# How small a via failure rate does a clean chain test prove?

## The setting and its premises

A test vehicle holds $n$ = 10¹⁰ vias, wired in series into chains of $m$ = 10⁴ vias each, which makes 1 × 10⁶ chains. Every chain is measured once, and no chain is flagged. The task is to turn this clean result into an upper bound on the failure probability $p$ of one via.

The premises are these.

- **Failure.** A via fails when its resistance exceeds the healthy value by more than $r_f$ = 100 Ω. Each via fails with the same probability $p$, independently of the others.
- **Test.** The healthy resistance of each chain is known and subtracted, healthy vias add no excess, and the reading has no noise. A chain is flagged when its total excess is above the limit $r_L$ = 2000 Ω.
- **Severity.** A fraction $w$ of the failed vias is fully open, with infinite resistance. The others are soft failures, whose excess is $r_f$ plus an exponentially distributed amount of mean $r_s$. The model assumes $w$ = 0.1 and $r_s$ = 1000 Ω. Severities are independent from via to via.

The bound is a rule fixed before the test: if no chain is flagged, state $p\le B$; if any chain is flagged, state $p\le 1$. The rule has confidence $1-a$ if, whatever the true $p$, it makes a false statement with probability at most $a$. Here $a$ = 0.05, so the confidence is 95 percent.

## An attempt that is wrong

**This derivation contains an error, and its result is wrong.**

*Step 1.* A via is good with probability $1-p$. The vias are independent, so all of them are good with probability $(1-p)^n$.

*Step 2.* No chain was flagged, so no via failed. The probability of the clean result is therefore

$$P(\text{clean})=(1-p)^n .$$

*Step 3.* This probability falls as $p$ rises. The bound is the value of $p$ at which it has dropped to $a$:

$$(1-p_{\text{wrong}})^n=a\quad\Longrightarrow\quad p_{\text{wrong}}=1-a^{1/n}.$$

*Step 4.* With the numbers of the test, $p_{\text{wrong}}$ = 3.00 × 10⁻¹⁰. The attempt concludes, wrongly, that the clean test proves a via failure rate of at most this value at 95 percent confidence.

## The symptom

The result contains $n$ and $a$, but neither the flagging limit $r_L$ nor anything else about the tester. That invites a limiting case.

Replace the tester by one that passes every chain, whatever its resistance. The inspection is now clean with certainty. The formula of the attempt still returns 3.00 × 10⁻¹⁰, at the same claimed confidence.

Let every via be failed, so that $p=1$. The blind tester reports a clean result with probability 1, and the rule then states $p\le p_{\text{wrong}}$, which is false. The rule errs with probability 1, where at most $a$ was promised. A correct bound must rise to 1 as the tester goes blind, so a quantity that describes the tester is missing.

## The faulty line

The fault is in Step 2: "No chain was flagged, so no via failed."

The measurement establishes that no failure was *captured*. A soft failure with an excess between $r_f$ and $r_L$ meets the definition of a failure, yet on its own it leaves its chain below the limit. The clean result thus includes cases with failed vias, and its probability is larger than $(1-p)^n$ whenever such cases can occur. Step 1 is correct, and Step 3 solves its equation correctly; the equation describes the wrong event.

## The mended derivation

### Capture probability of the chain test

Define $c$ as the probability that a failed via, alone in its chain, causes a flag. A full open does so with certainty. A soft failure does so when its exponential part exceeds $r_L-r_f$. Hence

$$c=w+(1-w)\int_{(r_L-r_f)/r_s}^{\infty}e^{-t}\,dt
=w+(1-w)\,e^{-(r_L-r_f)/r_s}.$$

For the assumed severities, $c$ = 0.235.

### Probability that no failure is captured

A via fails and is individually capturable with probability $cp$. None of the $n$ independent vias does so with probability

$$P_0(p)=(1-cp)^n .$$

Counting the failures gives the same result. If $k$ vias fail, all of them escape with probability $(1-c)^k$, and the binomial theorem yields

$$\sum_{k=0}^{n}\binom{n}{k}p^k(1-p)^{n-k}(1-c)^k
=\bigl[p(1-c)+1-p\bigr]^n=(1-cp)^n .$$

The attempt kept the term $k=0$ and dropped the rest.

### Several failures in one chain

Vias in series share one reading, so their captures need a separate look. Two soft failures in the same chain add their excesses, and the sum can pass the limit when neither excess does so alone. In the model, two soft failures in one chain leave it unflagged with probability 0.537. If each were compared with the limit on its own, both would escape with probability 0.723.

Excesses are never negative. If no chain is flagged, then no single via has an excess above the limit. The clean result is therefore contained in the event whose probability is $P_0$:

$$P(\text{clean})\le (1-cp)^n .$$

The two events differ only if some chain holds at least two failures. There are $n/m$ chains with $m(m-1)/2$ pairs each, and a given pair fails with probability $p^2$. The sum over pairs bounds the difference:

$$0\le (1-cp)^n-P(\text{clean})\le \frac{n(m-1)}{2}\,p^2 .$$

The inequality on the left makes a bound built on $P_0$ safe. The one on the right shows how much safety the shared reading adds.

### Solving for the bound

For $0<c\le1$ the function $(1-cp)^n$ falls strictly as $p$ rises. Setting it equal to $a$ gives

$$(1-cB)^n=a\quad\Longrightarrow\quad \boxed{\,B=\frac{1-a^{1/n}}{c}\,}\qquad\text{if this is at most }1 .$$

To confirm the confidence, take any true $p$. If $p\le B$, the rule makes no false statement. If $p>B$, it makes one only when the test is clean, and that has probability at most $(1-cp)^n<(1-cB)^n=a$. The rule therefore has confidence of at least $1-a$.

Setting $(1-cp)^n$ equal to $a$ means finding where its curve meets the level $a$ = 0.05; the plot shows this curve and the attempt's $(1-p)^n$ against $p$, for $n$ = 10¹⁰ and $c$ = 0.235. The attempt's curve reaches the level at $p_{\text{wrong}}$, where $(1-cp)^n$ is still far above it. The mended curve comes down to $a$ only at the larger value $B$.

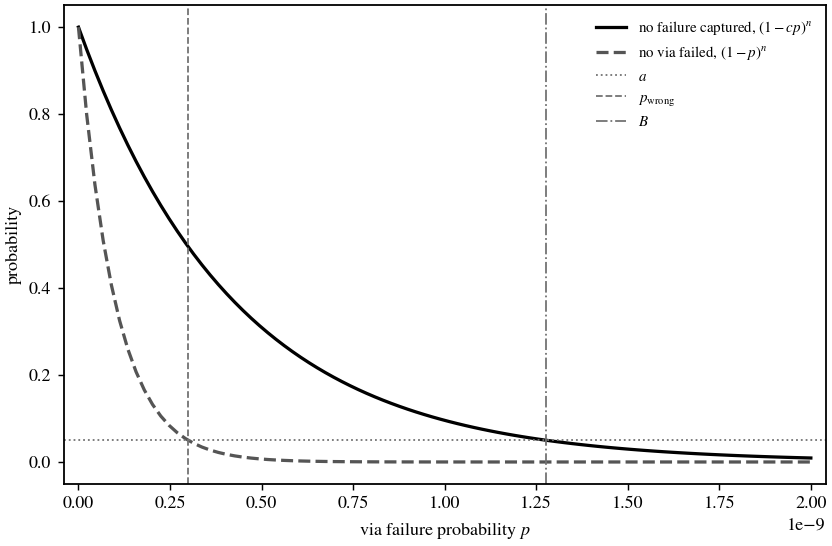

The condition $B\le1$ is equivalent to $(1-c)^n\le a$. If instead $(1-c)^n>a$, then even a population in which every via has failed escapes individual capture with probability above $a$, and the bound is set to 1. For $c<1$, the condition reads

$$n\ge\frac{\ln a}{\ln(1-c)},$$

whose right-hand side is 11.2 here. The 10¹⁰ vias meet it. In the blind limit $c\to0$ at fixed $n$, the condition fails and the bound becomes 1, as the symptom demanded.

### The short form

Write $y=-\ln(a)/n$, so that $a^{1/n}=e^{-y}$. For $t\ge0$, $1-t\le e^{-t}\le1$. Integration from 0 to $y$ gives

$$y-\frac{y^2}{2}\le 1-e^{-y}\le y .$$

Therefore

$$B\le\frac{-\ln a}{c\,n},$$

and the relative amount by which $B$ lies below this short form is at most $y/2$, here 1.50 × 10⁻¹⁰. The short form errs on the safe side.

At the chosen level, $-\ln a$ = 2.996. Rounding it up to 3 gives $3/(cn)$, which is again a safe bound, provided that it is at most 1.

### The numbers

The mended bound is $B$ = 1.28 × 10⁻⁹. The rounded rule $3/(cn)$ gives 1.28 × 10⁻⁹.

At $p=B$, the pair term $n(m-1)p^2/2$ is 8.15 × 10⁻⁵. The probability of a clean test at the bound thus lies below $a$ = 0.05 by at most this amount. Sharing readings within chains changes the error probability at $B$ by less than one hundredth of $a$.

## The size of the error

### In the failure rate

Dividing the two results gives

$$\frac{B}{p_{\text{wrong}}}=\frac1c ,$$

which is 4.26 in this model. The attempt claims a failure rate that is too low by this factor.

### In the confidence

The wrong bound can also be judged by the confidence it really carries. For a true $p$ just above $p_{\text{wrong}}$, no failure is individually captured with a probability that approaches

$$(1-c\,p_{\text{wrong}})^n\approx e^{-cn p_{\text{wrong}}}\approx a^{c},$$

where both steps keep the leading order in $p_{\text{wrong}}$. The left-hand side is 0.495. The pair term at this rate is 4.49 × 10⁻⁶, so the probability of a clean test is lower by at most that. The claim advertised at 95 percent confidence carries about 50 percent.

### In the number of vias

To prove $p\le p_{\text{wrong}}$ at the intended confidence with this tester, a clean test needs $n'$ vias, where

$$(1-c\,p_{\text{wrong}})^{n'}=a\quad\Longrightarrow\quad n'=\frac{\ln a}{\ln(1-c\,p_{\text{wrong}})}\approx\frac{n}{c}.$$

This gives $n'$ = 4.26 × 10¹⁰ vias, or 4.26 × 10⁶ chains of the same length.

### In a product

Consider a product with $N$ = 10⁹ vias, all of which must be good. Let its vias fail independently with the same $p$, and let there be no redundancy. The probability that all are good is $(1-p)^N$, so an upper bound on $p$ gives a lower bound on this via-limited yield. Since $1-p_{\text{wrong}}=a^{1/n}$, the attempt promises at least $a^{N/n}$, which is 74.1 percent. The mended bound supports at least 27.9 percent.

### In the edge placement margin

The failure rate can be translated into a patterning margin under a further set of premises. Let a via fail exactly when the magnitude of its edge placement error exceeds a margin $M$. Let the errors be Gaussian with zero mean and standard deviation $\sigma$, independent from via to via. Then

$$p=\operatorname{erfc}\!\left(\frac{M}{\sqrt2\,\sigma}\right).$$

This function falls as $M/\sigma$ rises. An upper bound on $p$ therefore gives a lower bound $z$ on $M/\sigma$, found from $\operatorname{erfc}(z/\sqrt2)=B$, and hence $\sigma\le M/z$.

The attempt would give $z$ = 6.30; the mended bound gives $z$ = 6.07. For an assumed margin $M$ = 6 nm, the largest $\sigma$ compatible with the bound moves from 0.953 nm to 0.988 nm. The relative change in $\sigma$ is 3.8 percent, while the failure rate changes by the factor $1/c$. A sigma budget can thus look nearly unchanged while the yield floor computed from the same test drops steeply.

### Summary of the comparison

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Upper bound on $p$ | 3.00 × 10⁻¹⁰ | 1.28 × 10⁻⁹ |
| Lower bound on product yield, percent | 74.1 | 27.9 |
| Lower bound on $M/\sigma$ | 6.30 | 6.07 |
| Upper bound on $\sigma$, nm | 0.953 | 0.988 |

## When the capture probability is itself uncertain

The bound $B$ falls as $c$ rises, so a value of $c$ that is too high makes the claim too strong. If it is known that $c\ge c_L$, inserting $c_L$ keeps the bound safe.

The chain test offers such a value. Full opens are captured with certainty, so $c\ge w$ for every distribution of the soft excess. Using $c_L=w$ removes the dependence on $r_s$ and on the exponential form, and the bound becomes 3.00 × 10⁻⁹. It still rests on the assumed fraction $w$.

If $c_L$ comes from a separate experiment and exceeds the true $c$ with probability at most $b$, two events can make the final statement false: $c_L$ is too high, or the via test is clean although $p$ exceeds the bound computed with the true $c$. Their probabilities add to at most $a+b$, so the combined statement has confidence of at least $1-a-b$.